# The JWKB Coulomb phase as the Stirling form of the exact phase

In a Coulomb potential with Sommerfeld parameter $n$, the partial wave $l$ has the phase $\sigma_l=\arg\Gamma(l+1+in)$. With $\lambda=l+\tfrac12$, the Jeffreys–Wentzel–Kramers–Brillouin (JWKB) approximation in Langer's form gives

$$\sigma^{\rm J}(\lambda)=\frac n2\ln(\lambda^2+n^2)+\lambda\arctan\frac n\lambda-n .$$

This is the imaginary part of Stirling's form of $\ln\Gamma(l+1+in)$. Twice its derivative with respect to $\lambda$ is the classical deflection angle, and the difference $\sigma_l-\sigma^{\rm J}$ has the leading term $n/[24(\lambda^2+n^2)]$. The steps below prove these statements and bound the remainder.

## Premises and conventions

1. Two distinguishable point charges $q_1$ and $q_2$ interact through $V(r)=q_1q_2/(4\pi\varepsilon_0r)$ at every separation $r$. There is no other interaction.
2. Their relative motion obeys the nonrelativistic Schrödinger equation with reduced mass $\mu$ and centre-of-mass energy $E>0$.
3. The reduced radial function $u$, which is $r$ times the radial wave function, is the solution regular at the origin, $u\propto r^{l+1}$, with $l=0,1,2,\dots$
4. Logarithms, powers and inverse trigonometric functions take their principal values. The function $\ln\Gamma$ is the branch that is analytic in the right half-plane and real on the positive real axis, and $\arg\Gamma$ means $\operatorname{Im}\ln\Gamma$.

The wave number, relative speed, Sommerfeld parameter and scaled radius are

$$k=\frac{\sqrt{2\mu E}}{\hbar},\qquad v=\frac{\hbar k}{\mu},\qquad n=\frac{q_1q_2}{4\pi\varepsilon_0\hbar v},\qquad \rho=kr .$$

Thus $n>0$ for repulsion and $n<0$ for attraction. Since $V=n\hbar v/r$ and $E=\hbar kv/2$, their ratio is $V/E=2n/\rho$, and the radial equation becomes

$$\frac{d^2u}{d\rho^2}+\left[1-\frac{2n}{\rho}-\frac{l(l+1)}{\rho^2}\right]u=0. \tag{1}$$

The Coulomb phase $\sigma$ of a solution is defined by its form at large distance,

$$u\;\propto\;\sin\!\left(\rho-n\ln2\rho-\frac{l\pi}{2}+\sigma\right),\qquad \rho\to\infty, \tag{2}$$

with $\sigma$ continuous in $n$ and zero at $n=0$. The *exact* phase $\sigma_l$ is the one that belongs to the regular solution of (1) itself. We also use the abbreviations

$$z=\lambda+in=s\,e^{i\theta},\qquad s=\sqrt{\lambda^2+n^2},\qquad \theta=\arctan\frac n\lambda .$$

Because $\lambda\ge\tfrac12$, the point $z$ lies in the right half-plane and $|\theta|<\pi/2$.

## Step 1. The exact phase

Take out the behaviour at the origin and an outgoing wave by writing $u=\rho^{l+1}e^{i\rho}w$. Substitution in (1) cancels the centrifugal term and the constant term, leaving

$$\rho\,\frac{d^2w}{d\rho^2}+(2l+2+2i\rho)\frac{dw}{d\rho}+2i(l+1+in)\,w=0 .$$

With $x=-2i\rho$, division by $-2i$ turns this into Kummer's equation,

$$x\frac{d^2w}{dx^2}+(b-x)\frac{dw}{dx}-aw=0,\qquad a=l+1+in,\quad b=2l+2 .$$

Premise 3 selects the solution that is finite at $x=0$, the confluent hypergeometric function $M(a,b,x)$. For fixed $a$ and $b$, and $|x|\to\infty$ along the negative imaginary axis, its asymptotic form is

$$M(a,b,x)\simeq\Gamma(b)\left[\frac{e^{x}x^{a-b}}{\Gamma(a)}+\frac{(-x)^{-a}}{\Gamma(b-a)}\right],$$

where each term carries a relative correction of order $1/|x|$.

Here $x=2\rho\,e^{-i\pi/2}$, $-x=2\rho\,e^{i\pi/2}$ and $b-a=a^*$, so $\Gamma(b-a)$ is the complex conjugate of $\Gamma(a)$. After multiplication by $\rho^{l+1}e^{i\rho}$ the two terms are complex conjugates of each other. The second one equals

$$\frac{\Gamma(b)\,e^{\pi n/2}}{2^{l+1}|\Gamma(a)|}\exp\left\{i\left[\rho-n\ln2\rho-\frac{(l+1)\pi}{2}+\arg\Gamma(a)\right]\right\}.$$

Their sum is twice its real part. Using $\cos(\chi-\pi/2)=\sin\chi$, we obtain

$$u\simeq\frac{\Gamma(b)\,e^{\pi n/2}}{2^{l}|\Gamma(a)|}\sin\!\left(\rho-n\ln2\rho-\frac{l\pi}{2}+\arg\Gamma(a)\right).$$

Comparison with (2), together with $a=z+\tfrac12$, gives

$$\sigma_l=\arg\Gamma(l+1+in)=\operatorname{Im}\ln\Gamma\!\left(z+\tfrac12\right). \tag{3}$$

## Step 2. Langer's substitution and the JWKB wave

Set $\rho=e^y$ and $u=e^{y/2}\phi(y)$, which moves the singular point $\rho=0$ to $y=-\infty$. The chain rule gives

$$\frac{d^2u}{d\rho^2}=\rho^{-3/2}\left(\frac{d^2\phi}{dy^2}-\frac{\phi}{4}\right).$$

The term $-\phi/4$ combines with the centrifugal term through $l(l+1)+\tfrac14=\lambda^2$. Equation (1) is therefore equivalent to

$$\frac{d^2\phi}{dy^2}+Q^2\phi=0,\qquad Q^2=\rho^2-2n\rho-\lambda^2=(\rho-n)^2-s^2 . \tag{4}$$

The zeros of $Q^2$ are $\rho=n\pm s$. Since $s>|n|$, one is positive and one is negative for either sign of $n$. There is thus a single, simple turning point on the physical half-line, at

$$\rho_0=n+s .$$

As $y\to-\infty$, $Q^2$ tends to $-\lambda^2$. The solution that decays in this direction behaves as $\phi\propto e^{\lambda y}$, which means $u\propto\rho^{l+1}$, so it is the regular solution of premise 3.

We now make the approximation: $\phi$ is replaced by its first-order JWKB form. The connection formula for a simple turning point continues the decaying solution into the allowed region as $Q^{-1/2}\sin(\int Q\,dy+\pi/4)$, with the integral starting at the turning point. With $dy=d\rho/\rho$, the result for $\rho>\rho_0$ is

$$u^{\rm J}=\sqrt{\frac{\rho}{Q}}\;\sin\!\left(S(\rho)+\frac\pi4\right),\qquad S(\rho)=\int_{\rho_0}^{\rho}\frac{Q(\rho')}{\rho'}\,d\rho' . \tag{5}$$

The integrand is $Q/\rho=(1-2n/\rho-\lambda^2/\rho^2)^{1/2}$. This is the local wave number of (1) with $l(l+1)$ replaced by $\lambda^2$.

## Step 3. The phase integral

Write $Q/\rho=Q^2/(\rho Q)$ and split the numerator into three parts:

$$\frac Q\rho=\frac{\rho-n}{Q}-\frac nQ-\frac{\lambda^2}{\rho Q}.$$

The first part is $dQ/d\rho$. For the second, $d\ln(\rho-n+Q)/d\rho=1/Q$. For the third, define $g=(n+\lambda^2/\rho)/s$, for which

$$\frac{dg}{d\rho}=-\frac{\lambda^2}{s\rho^2},\qquad 1-g^2=\frac{\lambda^2Q^2}{s^2\rho^2},\qquad \frac{d}{d\rho}\arcsin g=-\frac{\lambda}{\rho Q}. \tag{6}$$

An antiderivative of $Q/\rho$ is therefore

$$G(\rho)=Q-n\ln(\rho-n+Q)+\lambda\arcsin g .$$

At the turning point, $Q=0$ and $\rho_0-n=s$. Also $\lambda^2=(s-n)(s+n)$ gives $\lambda^2/\rho_0=s-n$, so that $g=1$. Hence

$$G(\rho_0)=-n\ln s+\frac{\lambda\pi}{2}.$$

At large $\rho$, equation (4) gives $Q=\rho-n+O(1/\rho)$. The logarithm approaches $\ln2\rho$, and $g$ tends to $n/s=\sin\theta$. Hence

$$G(\rho)=\rho-n-n\ln2\rho+\lambda\theta+O(1/\rho).$$

Now form $S=G(\rho)-G(\rho_0)$ and use $-\lambda\pi/2+\pi/4=-l\pi/2$. The argument of the sine in (5) becomes

$$S+\frac\pi4=\rho-n\ln2\rho-\frac{l\pi}{2}+\left(n\ln s+\lambda\theta-n\right)+O(1/\rho).$$

The amplitude $\sqrt{\rho/Q}$ tends to 1, so $u^{\rm J}$ has the form (2), including the logarithmic term. Its phase is

$$\boxed{\;\sigma^{\rm J}(\lambda)=\frac n2\ln(\lambda^2+n^2)+\lambda\arctan\frac n\lambda-n\;} \tag{7}$$

It vanishes at $n=0$, as the convention requires, and it is odd in $n$.

## Step 4. The deflection function

Treat $\lambda$ as a continuous variable and define the deflection function by $\Theta=2\,\partial\sigma^{\rm J}/\partial\lambda$ at fixed $n$. Differentiating (7) gives

$$\frac{\partial\sigma^{\rm J}}{\partial\lambda}=\frac{n\lambda}{s^2}+\arctan\frac n\lambda-\frac{n\lambda}{s^2}.$$

The first and last terms cancel, and

$$\Theta(\lambda)=2\arctan\frac n\lambda . \tag{8}$$

To identify this angle, consider the classical orbit with energy $E$ and angular momentum $L=\hbar\lambda$. Its radial momentum has the magnitude $p_r=[2\mu(E-V)-L^2/r^2]^{1/2}=\hbar kQ/\rho$. On the outgoing branch the polar angle advances by $d\varphi=L\,dr/(r^2p_r)=\lambda\,d\rho/(\rho Q)$.

The incoming and outgoing branches sweep equal angles, and an undeflected path sweeps $\pi$ in total. Counting repulsive deflection as positive and integrating with (6), we find

$$\Theta_{\rm cl}=\pi-2\int_{\rho_0}^\infty\frac{\lambda\,d\rho}{\rho Q}=\pi-2\left(\frac\pi2-\theta\right)=2\theta .$$

Thus (8) is the classical Rutherford deflection angle at impact parameter $\lambda/k$.

The exact phases satisfy a difference equation with the same right-hand side. The recurrence $\Gamma(a+1)=a\Gamma(a)$ applied to (3) gives

$$2(\sigma_{l+1}-\sigma_l)=2\arctan\frac{n}{l+1}=\Theta(l+1).$$

The argument $\lambda=l+1$ lies midway between the values $l+\tfrac12$ and $l+\tfrac32$ of the two partial waves.

## Step 5. Stirling's form of the exact phase

Equation (3) calls for $\ln\Gamma(z+\tfrac12)$ in terms of $z$. We obtain it from two theorems, both valid for $\operatorname{Re}z>0$. The first is Binet's second formula,

$$\ln\Gamma(z)=\left(z-\tfrac12\right)\ln z-z+\tfrac12\ln2\pi+2\int_0^\infty\frac{\arctan(t/z)}{e^{2\pi t}-1}\,dt .$$

The second is Legendre's duplication formula,

$$\ln\Gamma\!\left(z+\tfrac12\right)=\ln\Gamma(2z)-\ln\Gamma(z)+(1-2z)\ln2+\tfrac12\ln\pi .$$

Insert Binet's formula for both gamma functions on the right. The terms outside the integrals add up to $z\ln z-z+\tfrac12\ln2\pi$. In the integral belonging to $\Gamma(2z)$, replace $t$ by $2t$, so that both integrals contain $\arctan(t/z)$. Their weights then combine as

$$\frac{4}{e^{4\pi t}-1}-\frac{2}{e^{2\pi t}-1}=-\frac{2}{e^{2\pi t}+1}.$$

The result is

$$\ln\Gamma\!\left(z+\tfrac12\right)=z\ln z-z+\tfrac12\ln2\pi+B(z),\qquad B(z)=-2\int_0^\infty\frac{\arctan(t/z)}{e^{2\pi t}+1}\,dt . \tag{9}$$

The terms in front of $B$ are Stirling's form of $\ln\Gamma(z+\tfrac12)$. With $\ln z=\ln s+i\theta$, their imaginary part is

$$\operatorname{Im}\left[(\lambda+in)(\ln s+i\theta)-(\lambda+in)\right]=n\ln s+\lambda\theta-n=\sigma^{\rm J}.$$

The JWKB phase is therefore the Stirling form of the exact phase. The whole error of the approximation made in Step 2, as it affects the phase, is

$$\Delta_l\equiv\sigma_l-\sigma^{\rm J}\!\left(l+\tfrac12\right)=\operatorname{Im}B(z).$$

## Step 6. The sign of the difference

For $\operatorname{Re}z>0$ the arctangent can be written as

$$\arctan\frac tz=\int_0^t\frac{z\,d\tau}{z^2+\tau^2}=\frac12\int_0^t\left[\frac1{z+i\tau}+\frac1{z-i\tau}\right]d\tau . \tag{10}$$

The imaginary parts of the two fractions in the bracket are $-(n\pm\tau)/[\lambda^2+(n\pm\tau)^2]$. Each integrates to a logarithm, and the contributions from $\tau=0$ cancel:

$$\operatorname{Im}\arctan\frac tz=-\frac14\ln\frac{\lambda^2+(n+t)^2}{\lambda^2+(n-t)^2}.$$

Inserting this in (9) gives a real integral for the difference,

$$\Delta_l=\frac12\int_0^\infty\ln\!\left[\frac{\lambda^2+(n+t)^2}{\lambda^2+(n-t)^2}\right]\frac{dt}{e^{2\pi t}+1}. \tag{11}$$

Inside the logarithm, the numerator minus the denominator is $4nt$. The integrand therefore has the sign of $n$ for all $t>0$. In every partial wave, the exact phase lies above the JWKB phase for repulsion and below it for attraction.

## Step 7. The size of the difference

Use the algebraic identity

$$\frac{z}{z^2+\tau^2}=\frac1z-\frac{\tau^2}{z^3}+\frac{\tau^4}{z^3(z^2+\tau^2)}$$

in (10). This gives

$$\arctan\frac tz=\frac tz-\frac{t^3}{3z^3}+\frac1{z^3}\int_0^t\frac{\tau^4\,d\tau}{z^2+\tau^2}. \tag{12}$$

To bound the last term we need a lower bound on $|z^2+\tau^2|$, where $z^2=\lambda^2-n^2+2i\lambda n$. If $|n|\le\lambda$, the real part of $z^2$ is not negative, so adding $\tau^2$ cannot reduce the modulus below $s^2$. If $|n|>\lambda$, the modulus is still at least the magnitude of the imaginary part. Thus $|z^2+\tau^2|\ge D$, with

$$D=\begin{cases}s^2,&|n|\le\lambda,\\ 2\lambda|n|,&|n|>\lambda.\end{cases}$$

The last term of (12) is then at most $t^5/(5s^3D)$ in modulus.

The integrals over $t$ follow from expanding the weight in (9) in powers of $e^{-2\pi t}$ and integrating term by term. In terms of the Riemann zeta function,

$$I_m=\int_0^\infty\frac{t^m\,dt}{e^{2\pi t}+1}=\left(1-2^{-m}\right)\frac{m!\,\zeta(m+1)}{(2\pi)^{m+1}},$$

so that $I_1=1/48$, $I_3=7/1920$ and $I_5=31/(2^8\cdot3^2\cdot7)$. The three terms of (12) enter $B$ with the factors $2I_1$, $2I_3/3$ and $2I_5/5$:

$$B(z)=-\frac1{24z}+\frac{7}{4\cdot6!\,z^3}+B_{\rm rem},\qquad |B_{\rm rem}|\le\frac{31}{8!\,s^3D}.$$

Finally, $\operatorname{Im}z^{-1}=-n/s^2$ and $\operatorname{Im}z^{-3}=-n(3\lambda^2-n^2)/s^6$. Taking the imaginary part of $B$ yields

$$\boxed{\;\Delta_l=\frac{n}{24(\lambda^2+n^2)}-\frac{7n(3\lambda^2-n^2)}{4\cdot6!\,(\lambda^2+n^2)^3}+\epsilon_l,\qquad|\epsilon_l|\le\frac{31}{8!\,s^3D}\;} \tag{13}$$

Under premises 1–4, equations (11) and (13) hold for every real $n$ and every $l$. Call the two explicit terms of (13), with their signs, $T_1$ and $T_2$. Three limits follow.

- **Large $l$ at fixed $n\ne0$.** Here $T_1$ falls as $\lambda^{-2}$, $T_2$ as $\lambda^{-4}$ and the bound as $\lambda^{-5}$. Hence $\Delta_l/T_1\to1$.
- **Large $|n|$ at fixed $l$.** Here $T_1$ falls as $|n|^{-1}$, $T_2$ as $|n|^{-3}$ and the bound as $n^{-4}$. Again $\Delta_l/T_1\to1$, including for $l=0$.
- **Small $n$ at fixed $l$.** Expanding (3) and (7) to first order in $n$ gives $\Delta_l/n\to\psi(l+1)-\ln\lambda$, where $\psi$ is the digamma function. For $l=0$ this limit is 0.116, whereas $T_1/n\to1/6$. The difference vanishes with $n$, but small $n$ does not by itself make $\Delta_l/T_1$ approach 1.

The Sommerfeld parameter $n$ is varied in the figure, which compares the difference $\Delta_l$ between (3) and (7) with its leading term $T_1$ for $l=0$, 1 and 2; the vertical line marks $n$ = 0.5216, the value in the illustration below. At large $n$ all the curves approach $1/(24n)$. At small $n$ the leading term stays above $\Delta_l$ by a constant factor, which tends to 1.44 for $l=0$ and is much closer to 1 for the higher partial waves.

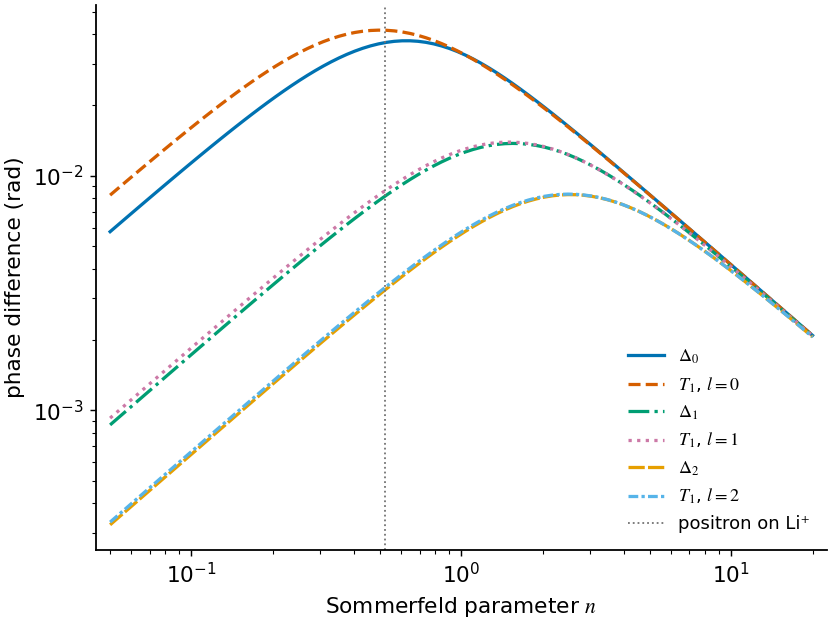

## Numerical illustration: a positron on Li⁺ at 50 eV

We assume a model in which Li⁺ is a structureless point particle carrying one positive elementary charge, with a given mass of 7 amu. The positron has the same charge and the electron mass. All numbers below belong to this point-charge model.

At a centre-of-mass energy of 50 eV, the wave number is $k$ = 36.2 nm⁻¹ and the Sommerfeld parameter is $n$ = 0.5216. The turning point for $l=0$ lies at $\rho_0/k$ = 0.0343 nm. Equations (3), (7) and (8) give the following phases and deflection angles.

| $l$ | $\sigma_l$ (rad) | $\sigma^{\rm J}$ (rad) | $\Theta$ (degrees) |
|---|---|---|---|
| 0 | -0.25098 | -0.28785 | 92.4 |
| 1 | 0.22982 | 0.22165 | 38.4 |
| 2 | 0.48495 | 0.48170 | 23.6 |
| 5 | 0.89073 | 0.89002 | 10.8 |
| 10 | 1.22695 | 1.22675 | 5.7 |

The next table compares the difference of the two phases with (13), all in radians. Since $\tfrac12<n<\tfrac32$, the bound uses $D=2\lambda n$ for $l=0$ and $D=s^2$ for the other rows.

| $l$ | $\Delta_l$ | $T_1$ | $T_1+T_2$ | $\lvert\epsilon_l\rvert$ | bound on $\lvert\epsilon_l\rvert$ |
|---|---|---|---|---|---|
| 0 | 0.03687 | 0.04163 | 0.03737 | 5.0 × 10⁻⁴ | 0.0039 |
| 1 | 0.008168 | 0.008618 | 0.008106 | 6.2 × 10⁻⁵ | 7.6 × 10⁻⁵ |
| 2 | 0.003253 | 0.003332 | 0.003248 | 5.4 × 10⁻⁶ | 7.1 × 10⁻⁶ |
| 5 | 7.081 × 10⁻⁴ | 7.121 × 10⁻⁴ | 7.081 × 10⁻⁴ | 6.6 × 10⁻⁸ | 1.5 × 10⁻⁷ |
| 10 | 1.963 × 10⁻⁴ | 1.967 × 10⁻⁴ | 1.963 × 10⁻⁴ | 1.5 × 10⁻⁹ | 6.0 × 10⁻⁹ |

Every $\Delta_l$ is positive, as (11) requires for repulsion, and every remainder lies within its bound. The leading term $T_1$ exceeds $\Delta_l$ by 13 % at $l=0$, by 2.4 % at $l=2$ and by 0.16 % at $l=10$. Adding $n/[24(\lambda^2+n^2)]$ to the JWKB phase reduces the magnitude of its error by a factor of 7.8 at $l=0$ and by a factor of 640 at $l=10$.